# Lifetime and BLIP temperature of a compensated Ge:Ga photoconductor

A Ge:Ga photoconductor carries current by holes released from gallium acceptors. This guide derives the lifetime of these holes, their density, and the temperature at which thermal release matches release by background photons. At each **Predict** prompt, write down an answer before reading on.

## 1. Premises and conventions

- The crystal is uniform, with acceptor density $N_A$ and compensating donor density $N_D$, where $0<N_D<N_A$. Write $M=N_A-N_D$.
- The temperature $T$ is so low that every donor has passed its electron to an acceptor and stays positively charged. There are no free electrons, and the photons cannot create electron–hole pairs across the gap.
- The acceptor level $E_A$ lies at $E_i=E_A-E_v>0$ above the valence band edge $E_v$. Excited states of the bound hole are left out.
- A photon flux $\Phi$ (photons per area and time), equal throughout the crystal, ionises each neutral acceptor at the rate $\sigma\Phi$.
- An ionised acceptor captures free holes with coefficient $B$ (volume per time) and gives the energy to phonons. The reverse process ionises a neutral acceptor at the rate $e(T)$. No other capture or emission process acts.
- Free holes are nondegenerate and keep the lattice temperature under illumination. $B$, $\sigma$ and $E_i$ do not depend on doping or temperature, and $e$ does not depend on doping or light.
- The crystal is locally neutral, and the contacts do not change the hole density $p$.

## 2. Count the charges

**Predict:** when $p=0$, how many acceptors are ionised?

The answer is $N_D$ per volume, because each donor has given one electron to an acceptor. With free holes present, neutrality requires

$$p+N_D=N_A^- .$$

The remaining acceptors are neutral:

$$N_A^0=N_A-N_A^-=M-p .$$

Compensation thus provides capture centres even when there are no free holes.

## 3. Write the rate equation

Holes appear at neutral acceptors and disappear at ionised ones. With the total ionisation rate per neutral acceptor, $G=\sigma\Phi+e(T)$,

$$\frac{dp}{dt}=G\,(M-p)-B\,p\,(N_D+p). \tag{1}$$

**Predict:** for $G>0$, how many steady states lie between $p=0$ and $p=M$?

The right side equals $GM>0$ at $p=0$ and $-BMN_A<0$ at $p=M$. Its slope, $-G-B(N_D+2p)$, is negative throughout this interval. It therefore crosses zero once, and there is one steady state.

## 4. Find the lifetime

Let $p$ now denote the steady density, and disturb it by a small amount $\delta$. Inserting $p+\delta$ into (1) and subtracting the steady-state equation gives

$$\frac{d\delta}{dt}=-\left[G+B(N_D+2p)\right]\delta-B\delta^2 .$$

To first order in $\delta$ the disturbance decays exponentially, with

$$\frac1\tau=G+B(N_D+2p). \tag{2}$$

**Predict:** which term remains when ionisation is slow and free holes are few?

To state the conditions in terms of known quantities, set (1) to zero and rearrange:

$$p=\frac{GM}{BN_D}\;\frac{1-p/M}{1+p/N_D}. \tag{3}$$

Because $0<p<M$, the second fraction is less than 1, so $p<GM/(BN_D)$. This bounds both corrections:

$$\frac pM<\frac{G}{BN_D},\qquad \frac p{N_D}<\frac{GM}{BN_D^2}.$$

Now require

$$G\ll BN_D,\qquad GM\ll BN_D^2 . \tag{4}$$

Then $p\ll M$ and $p\ll N_D$. Equations (2) and (3) reduce to

$$\boxed{\tau=\frac1{BN_D}},\qquad p=\frac{GM}{BN_D}=GM\tau. \tag{5}$$

The compensating donors set the lifetime because their number fixes the number of ionised acceptors.

## 5. Obtain thermal emission from capture

**Predict:** can $e(T)$ be chosen independently of $B$?

It cannot. In thermal equilibrium, detailed balance makes phonon-assisted emission equal to its reverse, capture:

$$e\,N_A^0=B\,p_0\,N_A^- ,$$

where $p_0$ is the equilibrium hole density. We now need the ratio $p_0N_A^-/N_A^0$.

For a parabolic valence band with density-of-states mass $m_v$ and two spin states, integrate the Boltzmann factor over hole momentum $q$:

$$N_v=\frac{2}{h^3}\int_0^\infty4\pi q^2e^{-q^2/(2m_vkT)}\,dq
=2\left(\frac{2\pi m_vkT}{h^2}\right)^{3/2}.$$

With Fermi level $E_F$, the hole density is

$$p_0=N_v\,e^{-(E_F-E_v)/kT}.$$

An ionised acceptor holds one more electron than a neutral one. Let $g$ be the degeneracy of the neutral state divided by that of the ionised state. The grand-canonical weights then give

$$\frac{N_A^0}{N_A^-}=g\,e^{(E_A-E_F)/kT}.$$

Dividing the hole density by this ratio removes $E_F$:

$$\frac{p_0N_A^-}{N_A^0}=\frac{N_v}{g}e^{-E_i/kT}.$$

Detailed balance therefore yields

$$e(T)=B\,\frac{N_v}{g}\,e^{-E_i/kT}. \tag{6}$$

By premise, this rate coefficient keeps its value under illumination. Inserting it into (5) gives the hole density:

$$\boxed{p=\frac{N_A-N_D}{BN_D}\left[\sigma\Phi+B\frac{N_v}{g}e^{-E_i/kT}\right]}. \tag{7}$$

For an n-type photoconductor under the corresponding premises, exchange $N_A$ and $N_D$, replace $p$ by $n$ and $N_v$ by $N_c$, and use the donor's $E_i$ and $g$. The lifetime then becomes $1/(BN_A)$.

## 6. Define and solve for the BLIP temperature

BLIP stands for background-limited infrared photodetection. The convention here is that $T_{\rm BLIP}$ is the temperature at which thermal generation equals generation by the background flux $\Phi_B$, with no signal flux present.

**Predict:** will more compensation raise or lower this temperature?

The two generation rates per volume are $e(T)N_A^0$ and $\sigma\Phi_BN_A^0$. Both contain the same positive density of neutral acceptors, which cancels:

$$\boxed{\sigma\Phi_B=B\,\frac{N_v(T_{\rm BLIP})}{g}\,e^{-E_i/kT_{\rm BLIP}}}. \tag{8}$$

Neither $N_A$ nor $N_D$ remains, so more compensation does neither. This cancellation did not use the low-density conditions (4). Compensation changes the lifetime and the hole density, but not the temperature at which the two sources are equal.

To see that (8) has one solution, use $N_v\propto T^{3/2}$:

$$\frac{d\ln e}{d\ln T}=\frac32+\frac{E_i}{kT}>0 .$$

The thermal rate rises steadily from zero without bound, so it meets $\sigma\Phi_B$ once. Below $T_{\rm BLIP}$ the background generates more holes than the lattice does.

**Predict:** which dimensionless variable will turn (8) into a solvable equation?

Choose $x=E_i/(kT_{\rm BLIP})$, and let $N_E=2(2\pi m_vE_i/h^2)^{3/2}$ be the value of $N_v$ at $kT=E_i$. Since $N_v=N_Ex^{-3/2}$, equation (8) becomes

$$x^{3/2}e^x=Q,\qquad Q=\frac{BN_E}{g\sigma\Phi_B}.$$

Raise both sides to the power $2/3$ and multiply by $2/3$:

$$\frac{2x}{3}e^{2x/3}=\frac23Q^{2/3}.$$

The Lambert function $W$ is defined by $W(z)e^{W(z)}=z$. For positive $z$ its real value is positive, so

$$T_{\rm BLIP}=\frac{2E_i}{3k\,W\!\left(\frac23Q^{2/3}\right)}. \tag{9}$$

## 7. Numerical illustration: a Ge:Ga model in low background

The given ionisation energy is $E_i=$ 11 meV. The given densities are $N_A=$ 2 × 10¹⁴ cm$^{-3}$ and $N_D=$ 10¹² cm$^{-3}$, and the given background flux is $\Phi_B=$ 10¹⁰ cm$^{-2}$ s$^{-1}$.

The remaining parameters are assumed: $B=$ 10⁻⁶ cm$^3$ s$^{-1}$, $\sigma=$ 10⁻¹⁴ cm$^2$, $m_v/m_e=$ 0.3, where $m_e$ is the free-electron mass, and $g=$ 4. The results therefore belong to this model.

**Lifetime.** Equation (5) gives $\tau=$ 1.00 µs.

**BLIP temperature.** The background ionises each neutral acceptor at the rate $\sigma\Phi_B=$ 1.00 × 10⁻⁴ s$^{-1}$. The dimensionless ratio is $Q=$ 2.86 × 10¹⁵, and (9) gives

$T_{\rm BLIP}=$ 4.19 K.

**Hole density.** At this temperature the two terms in the bracket of (7) are equal, so $G=2\sigma\Phi_B$ and $p=$ 3.98 × 10⁴ cm$^{-3}$.

**Conditions.** The two ratios required to be small in (4) are $G/(BN_D)=$ 2.00 × 10⁻¹⁰ and $GM/(BN_D^2)=$ 3.98 × 10⁻⁸. Both are below one millionth, so the reduced formulas apply to this model.

**Predict:** what changes if the donor density is doubled to 2 × 10¹² cm$^{-3}$ while $N_A$ stays fixed?

The lifetime falls to 0.500 µs, and the hole density at $T_{\rm BLIP}$ falls to 1.98 × 10⁴ cm$^{-3}$. The BLIP temperature remains 4.19 K.

Doubling the donor density is illustrated by the thermal and background terms of (7), plotted separately against temperature for both values of $N_D$, with $N_A=$ 2 × 10¹⁴ cm$^{-3}$ and $\Phi_B=$ 10¹⁰ cm$^{-2}$ s$^{-1}$ held fixed. The larger donor density lowers both terms by the same factor, so each pair of curves crosses at the same $T_{\rm BLIP}$.

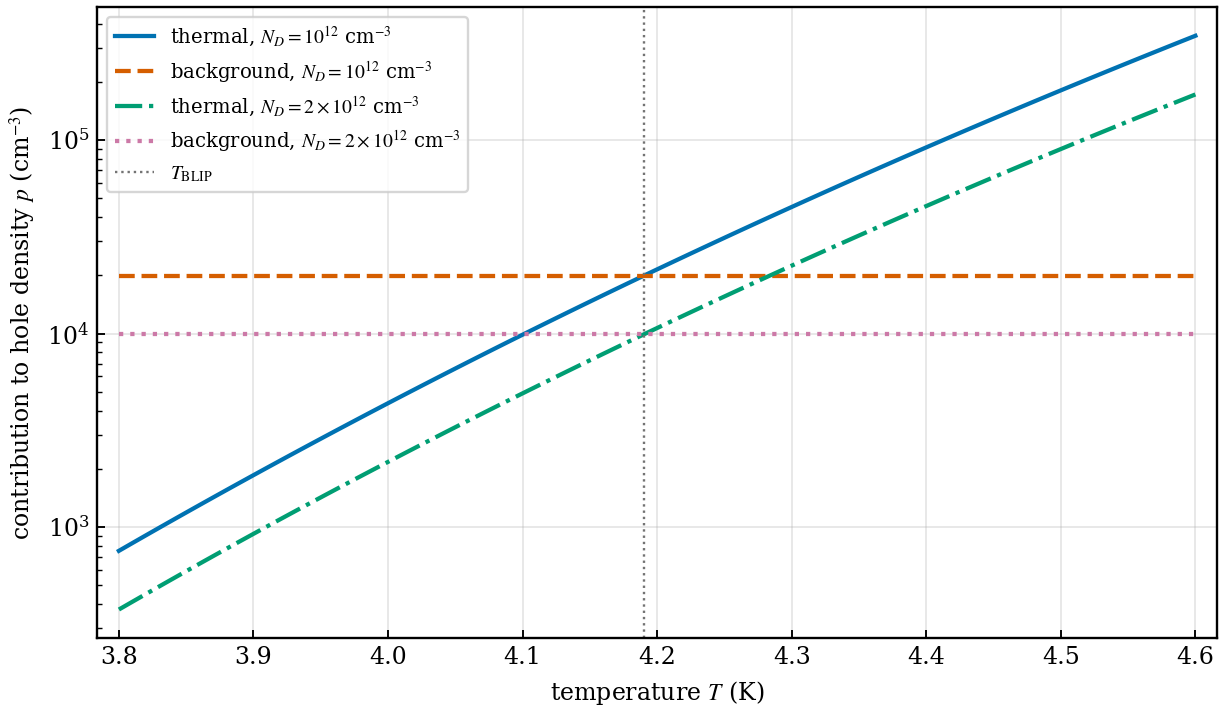

**Cooling.** At 3 K, the ratio of thermal to background generation in the original model is 3.42 × 10⁻⁶. Background photons then provide the larger share of the holes, as the monotonic rise of $e(T)$ requires below $T_{\rm BLIP}$.